## Exchange spectroscopy of two sites: peak volumes, rate constant and mixing time

An $^{27}$Al nucleus moves between an aqua complex (site A) and a sulfate complex (site B). The solution is at chemical equilibrium, so the free-sulfate concentration is constant and both directions are first order in the labelled nuclei. The site populations satisfy $p_A+p_B=1$. With $k_{\rm ex}=k_{A\to B}+k_{B\to A}$ and detailed balance, $p_Ak_{A\to B}=p_Bk_{B\to A}$,

$$k_{A\to B}=p_B k_{\rm ex},\qquad k_{B\to A}=p_A k_{\rm ex}.$$

The premises are as follows.

- Each site gives one resolved line, at offset $\Omega_A$ or $\Omega_B$, and its longitudinal magnetization relaxes with a single rate, $R_A$ or $R_B$.
- The pulses are ideal, nonselective $\pi/2$ pulses in the sequence $\pi/2$–$t_1$–$\pi/2$–$t_m$–$\pi/2$–$t_2$.
- Exchange during $t_1$ and $t_2$ is left out, and transverse magnetization present during $t_m$ is dephased.
- The magnetization is fully at equilibrium before each scan.

In $I_{ij}$ the first index is the site during detection and the second the site during $t_1$. The volume $I_{ij}$ is the coefficient of $\cos(\Omega_jt_1)\,e^{i\Omega_it_2}$, taken at the start of both transverse decays and scaled so that $I_{jj}=M_0p_j$ at $t_m=0$.

### Problem 1. Volumes as a matrix exponential

Show that the volumes are the elements of $e^{Lt_m}$ multiplied by the equilibrium magnetizations, and that the two cross peaks are equal.

**Solution.** Let $M=(M_A,M_B)^T$. During mixing,

$$\frac{dM}{dt}=KM-R\,(M-M^{\rm eq}),\qquad K=k_{\rm ex}\begin{pmatrix}-p_B&p_A\\p_B&-p_A\end{pmatrix},\qquad R=\begin{pmatrix}R_A&0\\0&R_B\end{pmatrix},$$

with $M^{\rm eq}=M_0(p_A,p_B)^T$. Each column of $K$ belongs to a site of origin.

Take two scans whose first pulses have phases $x$ and $-x$, while the second pulse has phase $x$. At the start of mixing they have $M_j=-M_0p_j\cos\Omega_jt_1$ and $M_j=+M_0p_j\cos\Omega_jt_1$. Let $D$ be half of the second magnetization minus the first. The constant term $RM^{\rm eq}$ cancels in $D$, so

$$\frac{dD}{dt}=LD,\qquad L=K-R,\qquad D_j(0)=M_0p_j\cos\Omega_jt_1 .$$

The third pulse makes $D_i(t_m)$ precess at $\Omega_i$. The coefficient that originates from site $j$ is therefore

$$I_{ij}(t_m)=\left[e^{Lt_m}\right]_{ij}M_0p_j .$$

Now let $P=\mathrm{diag}(p_A,p_B)$. The off-diagonal elements of $KP$ are both $k_{\rm ex}p_Ap_B$, and $RP$ is diagonal. Hence $LP$ is symmetric, $LP=PL^T$. Repeated use gives $L^nP=P(L^T)^n$, and summing the exponential series gives $e^{Lt_m}P=(e^{Lt_m}P)^T$. Thus $I_{AB}=I_{BA}$, for unequal relaxation rates as well.

### Problem 2. Closed form for equal relaxation rates

Let $R_A=R_B=R_1$. Find the four volumes.

**Solution.** The relaxation matrix is now $R_1$ times the unit matrix and commutes with $K$, so $e^{Lt_m}=e^{-R_1t_m}e^{Kt_m}$. Direct multiplication gives $K^2=-k_{\rm ex}K$, hence $K^n=(-k_{\rm ex})^{n-1}K$ for $n\ge1$. With $E=e^{-k_{\rm ex}t_m}$ the series sums to

$$e^{Kt_m}=1+\frac{1-E}{k_{\rm ex}}\,K .$$

Multiplication by the equilibrium magnetizations gives

$$\begin{aligned}
I_{AA}&=M_0p_A\,e^{-R_1t_m}(p_A+p_BE),\\
I_{BB}&=M_0p_B\,e^{-R_1t_m}(p_B+p_AE),\\
I_{AB}=I_{BA}&=M_0p_Ap_B\,e^{-R_1t_m}(1-E).
\end{aligned}$$

Two sums follow. The total volume is $S=M_0e^{-R_1t_m}$, which contains no exchange rate. Also $I_{AA}+I_{AB}=p_AS$, so with equal relaxation rates the fraction of the volume detected at A equals $p_A$ at every mixing time.

### Problem 3. The rate constant from one spectrum

Eliminate $M_0$ and $R_1$ from the volumes of Problem 2 and solve for $k_{\rm ex}$, with the populations known.

**Solution.** Define the cross-peak fraction

$$X=\frac{I_{AB}+I_{BA}}{S}=2p_Ap_B(1-E).$$

The ratio of diagonal to cross volume is $(1-X)/X$. Form

$$r=4p_Ap_B\,\frac{I_{AA}+I_{BB}}{I_{AB}+I_{BA}}-(p_A-p_B)^2 .$$

Since $(p_A-p_B)^2=1-4p_Ap_B$,

$$r=4p_Ap_B\left(\frac1X-1\right)-1+4p_Ap_B=\frac{4p_Ap_B}{X}-1=\frac{2}{1-E}-1=\frac{1+E}{1-E}.$$

Therefore $(r+1)/(r-1)=1/E$, and

$$k_{\rm ex}=\frac1{t_m}\ln\frac{r+1}{r-1}=-\frac1{t_m}\ln\left(1-\frac{X}{2p_Ap_B}\right).$$

The result is the sum of the forward and backward rate constants. The single constants are $p_Bk_{\rm ex}$ and $p_Ak_{\rm ex}$.

### Problem 4. The largest cross peak

For equal relaxation rates, find the mixing time that maximizes the cross peak, and its volume there.

**Solution.** The time dependence is $f(t_m)=e^{-R_1t_m}-e^{-(R_1+k_{\rm ex})t_m}$, with derivative

$$f'(t_m)=e^{-R_1t_m}\left[(R_1+k_{\rm ex})e^{-k_{\rm ex}t_m}-R_1\right].$$

The bracket falls monotonically from $k_{\rm ex}$ to $-R_1$ and vanishes once, at the maximum

$$t_m^{\rm cross}=\frac{1}{k_{\rm ex}}\ln\left(1+\frac{k_{\rm ex}}{R_1}\right).$$

With $\kappa=k_{\rm ex}/R_1$, one has $1-E=\kappa/(1+\kappa)$ and $e^{-R_1t_m}=(1+\kappa)^{-1/\kappa}$ at this time, so

$$I_{AB}^{\max}=M_0p_Ap_B\,\kappa\,(1+\kappa)^{-1-1/\kappa}.$$

For $k_{\rm ex}\to0$ the optimum tends to $1/R_1$.

### Problem 5. The most precise rate constant

Each of the four volumes carries independent noise of standard deviation $\sigma$. The populations are known and the relaxation rates are equal. To first order in $\sigma$, which mixing time gives the smallest standard deviation $\sigma_k$ of the rate constant of Problem 3?

**Solution.** Let $C=I_{AB}+I_{BA}=XS$ and $D=I_{AA}+I_{BB}=(1-X)S$. Each has variance $2\sigma^2$. From $X=C/(C+D)$,

$$\sigma_X=\frac{\sqrt2\,\sigma}{S}\sqrt{X^2+(1-X)^2},\qquad \frac{\partial k_{\rm ex}}{\partial X}=\frac{1}{t_m(2p_Ap_B-X)}=\frac{1}{2p_Ap_B\,t_mE}.$$

The product is

$$\sigma_k=\frac{\sigma}{\sqrt2\,M_0p_Ap_B}\;\frac{e^{(R_1+k_{\rm ex})t_m}}{t_m}\,\sqrt{X^2+(1-X)^2}.$$

Setting the derivative of $\ln\sigma_k$ to zero gives

$$R_1+k_{\rm ex}-\frac1{t_m}=\frac{1-2X}{1-2X+2X^2}\,\frac{dX}{dt_m},\qquad \frac{dX}{dt_m}=2p_Ap_Bk_{\rm ex}E .$$

Here $0<X<2p_Ap_B\le\tfrac12$, so the right side is positive. It also decreases with $t_m$: the factor $E$ falls, and the fraction has the derivative $-4X(1-X)/(1-2X+2X^2)^2<0$ with respect to the growing $X$. The left side increases from $-\infty$ to $R_1+k_{\rm ex}$, while the right side tends to zero. There is thus one solution, it is a minimum of $\sigma_k$, and it lies later than $1/(R_1+k_{\rm ex})$.

For a model with assumed values $R_1=$ 12 $\mathrm{s^{-1}}$, $k_{\rm ex}=$ 8 $\mathrm{s^{-1}}$ and $p_A=$ 0.7, the times are:

| Criterion | Mixing time (ms) |
|---|---|
| Lower bound $1/(R_1+k_{\rm ex})$ | 50 |
| Smallest $\sigma_k$ | 55.6 |
| Largest cross peak | 63.9 |

In this model the most precise rate constant comes from a shorter mixing time than the largest cross peak. Mixing for $t_m^{\rm cross}$ instead raises $\sigma_k$ by 1.1 percent.

How much precision is lost when the mixing time misses its optimum? The plot shows $\sigma_k$ relative to its minimum and the cross-peak volume relative to its maximum against $t_m$, with $R_1=$ 12 $\mathrm{s^{-1}}$, $k_{\rm ex}=$ 8 $\mathrm{s^{-1}}$ and $p_A=$ 0.7 held fixed. Both curves are nearly flat between the two marked times, whereas $\sigma_k$ rises strongly toward much shorter and much longer mixing.

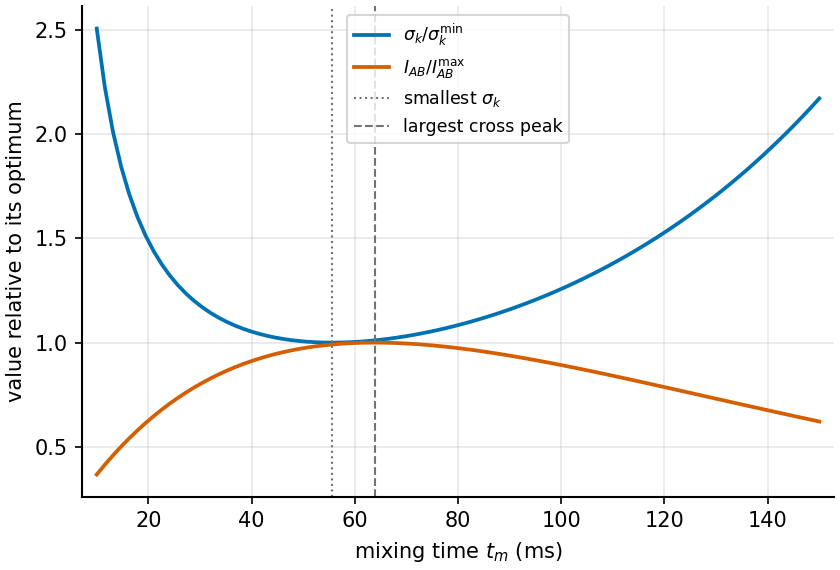

### Problem 6. Unequal relaxation rates

Now let $R_A\ne R_B$. Extract $k_{\rm ex}$ from a spectrum at $t_m$ and a reference at $t_m=0$, and generalize the time of the largest cross peak.

**Solution.** The eigenvalues of $L$ are $-\lambda_1$ and $-\lambda_2$, with

$$\lambda_{2,1}=\tfrac12\left[R_A+R_B+k_{\rm ex}\pm\sqrt{\left(R_A-R_B+(p_B-p_A)k_{\rm ex}\right)^2+4p_Ap_Bk_{\rm ex}^2}\,\right].$$

The root is positive, and $\lambda_1\lambda_2=R_AR_B+k_{\rm ex}(p_AR_A+p_BR_B)>0$, so $\lambda_2>\lambda_1>0$. The matrix

$$e^{Lt_m}=\frac{e^{-\lambda_1t_m}(L+\lambda_2)-e^{-\lambda_2t_m}(L+\lambda_1)}{\lambda_2-\lambda_1}$$

has the required action on both eigenvectors of $L$. Its off-diagonal elements give

$$I_{AB}=I_{BA}=M_0p_Ap_Bk_{\rm ex}\,\frac{e^{-\lambda_1t_m}-e^{-\lambda_2t_m}}{\lambda_2-\lambda_1}.$$

The derivative vanishes where $\lambda_1e^{-\lambda_1t_m}=\lambda_2e^{-\lambda_2t_m}$, hence

$$t_m^{\rm cross}=\frac{\ln(\lambda_2/\lambda_1)}{\lambda_2-\lambda_1}.$$

For $R_A=R_B=R_1$ one has $\lambda_1=R_1$ and $\lambda_2=R_1+k_{\rm ex}$, which returns Problem 4.

For the extraction, divide each volume by the reference volume of its site of origin:

$$A_{ij}=\frac{I_{ij}(t_m)}{I_{jj}(0)}=\left[e^{Lt_m}\right]_{ij}.$$

The eigenvalues of $A$ are $a_{1,2}=e^{-\lambda_{1,2}t_m}$, with $a_1>a_2>0$. They follow from

$$a_{1,2}=\frac{A_{AA}+A_{BB}}2\pm\sqrt{\left(\frac{A_{AA}-A_{BB}}2\right)^2+A_{AB}A_{BA}} .$$

Since $A_{AB}+A_{BA}=k_{\rm ex}(a_1-a_2)/(\lambda_2-\lambda_1)$ and $\lambda_2-\lambda_1=\ln(a_1/a_2)/t_m$,

$$k_{\rm ex}=\frac{A_{AB}+A_{BA}}{t_m}\,\frac{\ln(a_1/a_2)}{a_1-a_2}.$$

The complete matrix is

$$L=\frac1{t_m}\left[\ln a_1+\frac{\ln(a_1/a_2)}{a_1-a_2}\,(A-a_1)\right],$$

where scalars multiply the unit matrix. Exchange cancels in the column sums of $L$, so $R_j=-\sum_iL_{ij}$.

### Problem 7. $^{27}$Al between aqua and sulfate complexes

A model solution gives the following made-up volumes, in one common arbitrary unit. The trial mixing time is 25 ms.

| Peak | Volume |
|---|---|
| AA, reference at $t_m=0$ | 70 |
| BB, reference at $t_m=0$ | 30 |
| AA | 51.5 |
| BB | 17.6 |
| AB | 2.8 |
| BA | 2.7 |

Find the exchange rate with the equal-rate formula, test its premise, repeat the analysis with unequal relaxation rates, and choose the mixing time with the largest cross peak for the next spectrum.

**Solution.** *Equal-rate analysis.* The reference gives $p_A=$ 0.700. The volumes give $r=$ 10.4, and Problem 3 yields $k_{\rm ex}=$ 7.72 $\mathrm{s^{-1}}$. The decay of the total volume gives $R_1=-\ln(S/M_0)/t_m=$ 11.7 $\mathrm{s^{-1}}$. Problem 4 then places the largest cross peak at 65.5 ms.

*Test of the premise.* By Problem 1 the cross peaks are equal, so each is replaced by their mean, 2.75. The fraction of the volume detected at A is then 0.727. With equal relaxation rates it would equal $p_A$. It is larger, so the readings, taken at face value, require unequal rates.

*Unequal-rate analysis.* Division by the reference volumes gives $A_{AA}=$ 0.736, $A_{BB}=$ 0.587, $A_{AB}=$ 0.0917 and $A_{BA}=$ 0.0393. The eigenvalues are $a_1=$ 0.757 and $a_2=$ 0.566. Problem 6 gives:

| Quantity | Value ($\mathrm{s^{-1}}$) |
|---|---|
| $k_{\rm ex}$ | 7.98 |
| $k_{A\to B}=p_Bk_{\rm ex}$ | 2.39 |
| $k_{B\to A}=p_Ak_{\rm ex}$ | 5.58 |
| $R_A$ | 10.0 |
| $R_B$ | 15.9 |

The equal-rate formula underestimates this $k_{\rm ex}$ by 3.2 percent. The mean lifetime of $^{27}$Al in the model's sulfate complex is $1/k_{B\to A}=$ 179 ms.

*Next mixing time.* From $\lambda_i=-\ln a_i/t_m$ one finds $\lambda_1=$ 11.1 $\mathrm{s^{-1}}$ and $\lambda_2=$ 22.8 $\mathrm{s^{-1}}$, so the largest cross peak occurs at

$t_m^{\rm cross}=$ 61.4 ms.

This is shorter than the equal-rate estimate. The predicted cross-peak volume there is 3.71, which is 1.35 times the mean cross peak of the trial spectrum.